How much does recapture change the ln t threshold transient of a polysilicon channel?

QUESTION

I am modelling the channel of a vertical memory string as a thin polysilicon film of thickness h. Its electron traps have a uniform density D per volume and energy, and all of them are filled when the bias changes at t = 0. If they then emit without recapture, a first read at delay t₂ finds a lower threshold than a first read at the shorter delay t₁, by

    V_T(t₁) − V_T(t₂) = (q D h kT / C_ox) ln(t₂/t₁)

provided that the levels being emptied lie inside the filled trap band. C_ox is the gate capacitance per area.

My delays run from 1 microsecond to 1 millisecond, and my channel still holds some free electrons while it waits. Where exactly does "without recapture" enter the derivation? What is the first correction if I drop it, and how large is it for my delays?

ANSWER

Short version: recapture multiplies the slope of V_T against ln t by exp(−rt), where r is the rate at which an empty trap captures an electron. To first order, ln(t₂/t₁) becomes ln(t₂/t₁) − r(t₂ − t₁). With the assumed model parameters listed further down, this removes 1.45 % of the shift between your two delays.

1. The model

Take a planar film with the gate on one side and zero electric field at its back face. Define the threshold at a fixed surface potential and a fixed free charge. By Gauss's law, the loss of ΔN trapped electrons per volume then lowers the threshold by q h ΔN/C_ox.

Each delay belongs to a separate run that starts with filled traps, and the read is short enough to leave their occupancy unchanged. The traps exchange electrons with the conduction band alone. They share one capture coefficient c, and the free-electron density n is uniform across the film and constant during the delay.

Measure the depth of a trap below the conduction band edge in units of kT:

    x = (E_c − E)/kT

For Boltzmann statistics and a degeneracy factor of one, detailed balance fixes the emission rate:

    w(x) = ν exp(−x),  ν = c N_c

Here N_c is the effective density of states of the conduction band. An empty trap captures at the rate r = c n, whatever its depth.

2. Where the assumption enters

The occupancy f of a trap obeys

    df/dt = −w f + r(1 − f),  f(0) = 1

"Without recapture" means deleting the second term. What remains is f = exp(−wt), so a trap loses electrons at the rate w exp(−wt). Now sum over depth. Since w = ν exp(−x), we have dx = −dw/w, and for a band that is wide on both sides

    ∫ w exp(−wt) dx = ∫₀^∞ exp(−wt) dw = 1/t

The film therefore loses D kT/t electrons per volume and time. Integrating from t₁ to t₂ gives D kT ln(t₂/t₁), and the factor q h/C_ox turns this into your formula.

3. Keeping the term

With r constant, the full rate equation has the solution

    f = r/(w + r) + [w/(w + r)] exp[−(w + r)t]

Two things have changed: the trap relaxes faster, and it relaxes to a nonzero occupancy. In the net loss rate they combine into something simple:

    −df/dt = w exp(−wt) exp(−rt)

The new factor exp(−rt) does not depend on depth, so it comes out of the sum over traps:

    −dV_T/d(ln t) = A exp(−rt),  A = q D h kT/C_ox

The threshold shift between the two delays is

    V_T(t₁) − V_T(t₂) = A ∫ exp(−rt) dt/t,  from t₁ to t₂

For r = 0 this is the original logarithm.

4. The first correction

Expand the exponential to first order in rt:

    V_T(t₁) − V_T(t₂) ≈ A [ln(t₂/t₁) − r(t₂ − t₁)]

The threshold falls by less than the logarithm predicts, because some of the emptied traps have filled again.

The size of the remainder can be bounded. For positive rt, exp(−rt) lies between 1 − rt and 1 − rt + (rt)²/2. The amount Λ by which the logarithm is reduced therefore satisfies

    r(t₂ − t₁) − r²(t₂² − t₁²)/4 < Λ < r(t₂ − t₁)

So the first-order term is an upper bound on the loss, at any r.

There is also an energy picture. Let x_F be the depth of the electron quasi-Fermi level in units of kT, so that n = N_c exp(−x_F). Then

    r t₂ = exp{−[x_F − ln(νt₂)]}

The level ln(νt₂) is the depth at which w t₂ = 1, which marks how far emission has progressed. The correction is thus a Boltzmann factor for the distance between this emission front and the quasi-Fermi level.

5. Size between 1 microsecond and 1 millisecond

All parameters here are assumed values for a model film:

    temperature T = 300 K
    film thickness h = 10 nm
    trap density D = 10¹⁷ cm⁻³ eV⁻¹
    trap band from 0.1 eV to 0.7 eV below the band edge
    gate capacitance C_ox = 3 × 10⁻⁷ F/cm²
    capture coefficient c = 10⁻⁹ cm³/s
    effective density of states N_c = 2 × 10¹⁹ cm⁻³
    free-electron density during the delay n = 10¹¹ cm⁻³

The uncorrected result comes first. The voltage scale is A = 1.38 mV and ln(t₂/t₁) = 6.91, so the logarithmic law predicts a shift of 9.54 mV.

For recapture, r = c n = 100 s⁻¹ and r t₂ = 0.100. The first correction is

    A r(t₂ − t₁) = 0.138 mV

or 1.45 % of the uncorrected shift. The full integral gives a loss of 0.135 mV, or 1.41 %.

The trap band is wide enough for this calculation. The emission front moves from 0.256 eV to 0.435 eV below the band edge, and the quasi-Fermi level lies at 0.494 eV. All three lie inside the band. At t₂ the front is still 59.5 meV above the quasi-Fermi level.

A finite lower band edge, where the emission rate is w_b, puts a further factor exp(−w_b t) into the slope. It acts like an addition of w_b to r, and here w_b/r = 3.48 × 10⁻⁴.

6. How the answer depends on your electron density

The relative correction contains neither D, h nor C_ox. For given delays it depends on the product c n. With c kept at its assumed value, the losses as percentages of the uncorrected shift are:

    n = 1.00 × 10¹⁰ cm⁻³: first order 0.145 %, full integral 0.144 %
    n = 10¹¹ cm⁻³: first order 1.45 %, full integral 1.41 %
    n = 1.00 × 10¹² cm⁻³: first order 14.5 %, full integral 11.5 %
    n = 1.00 × 10¹³ cm⁻³: first order 145 %, full integral 41.5 %

In the last line the first-order term exceeds the whole logarithm, so there you need the integral. Because the first-order term is an upper bound, you can also turn it into a criterion: the loss stays below one tenth of the uncorrected shift if

    n < ln(t₂/t₁)/[10 c(t₂ − t₁)] = 6.91 × 10¹¹ cm⁻³

The integral also shows where the transient ends. For r t₁ much smaller than one and t₂ → ∞, it tends to ln(t_s/t₁), with t_s = exp(−γ)/r and γ Euler's constant. The total remaining shift is the one that the uncorrected law would reach at t_s, which is 0.00561 s for the assumed n.

With recapture, the threshold shift first follows the straight line of the logarithmic law, then bends away and levels off, earlier and at a smaller shift when n is larger. The curves show the full integral for V_T(t₁) − V_T(t) against the later delay t, at n = 10¹¹ cm⁻³, 1.00 × 10¹² cm⁻³ and 1.00 × 10¹³ cm⁻³, with t₁ = 10⁻⁶ s and the other parameters of section 5 held fixed. The vertical line marks your longest delay, 10⁻³ s.

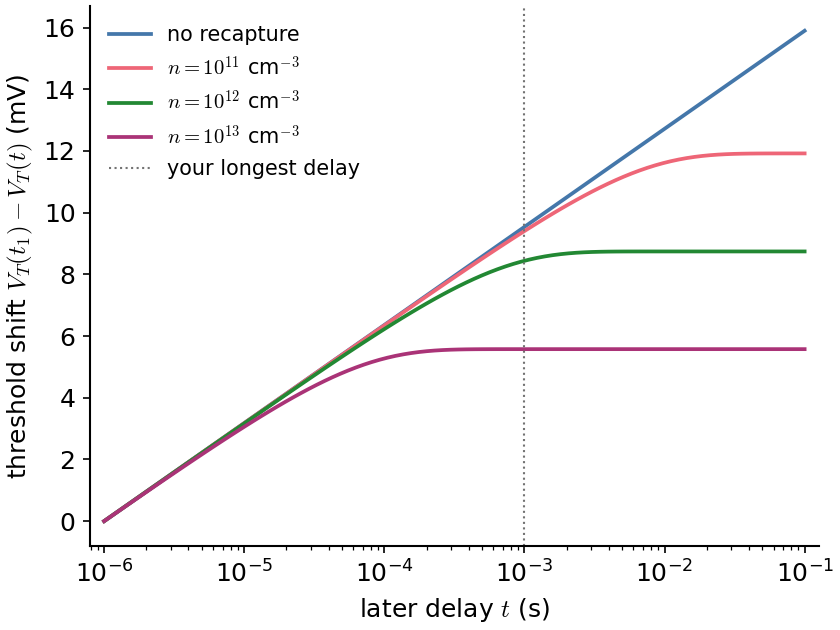

7. What if n changes during the delay?

Let r(s) = c n(s) follow the same course in both runs. To first order in r, the recaptured electrons add to the occupancy at time t

    δf(t) = ∫₀ᵗ r(s) {exp[−w(t − s)] − exp(−wt)} ds

The first exponential is the chance that an electron captured at s is still trapped at t. The second one subtracts the captures that could not happen because the trap was still full. Summing over depth gives

    ∫ δf dx = J(t),  J(t) = ∫₀ᵗ r(s) ln[t/(t − s)] ds

and ln(t₂/t₁) is reduced by J(t₂) − J(t₁). For constant r, J(t) = rt, which returns the correction of section 4.

The weight ln[t/(t − s)] grows with s, so electrons present shortly before the read count most. For constant r, the second half of the delay supplies the fraction (1 + ln 2)/2 of J, or 84.7 %. If n(s) never exceeds some n_max, the first-order reduction of the logarithm cannot exceed c n_max t₂.

8. What to look for in your data

Recapture bends the plot of V_T against ln t, and it does so towards long delays. Of the first-order loss between your two delays, 90.1 % arises in the last decade of time. In that decade the average slope falls by 3.91 % to first order, against 0.039 % in the first decade.

If you extract D from the two end points with the uncorrected formula, you obtain D(1 − Λ/ln(t₂/t₁)), which is too small by 1.41 % in this model. Dividing the measured shift by (q h kT/C_ox) ∫ exp(−rt) dt/t instead removes that error, provided that c n is known and constant.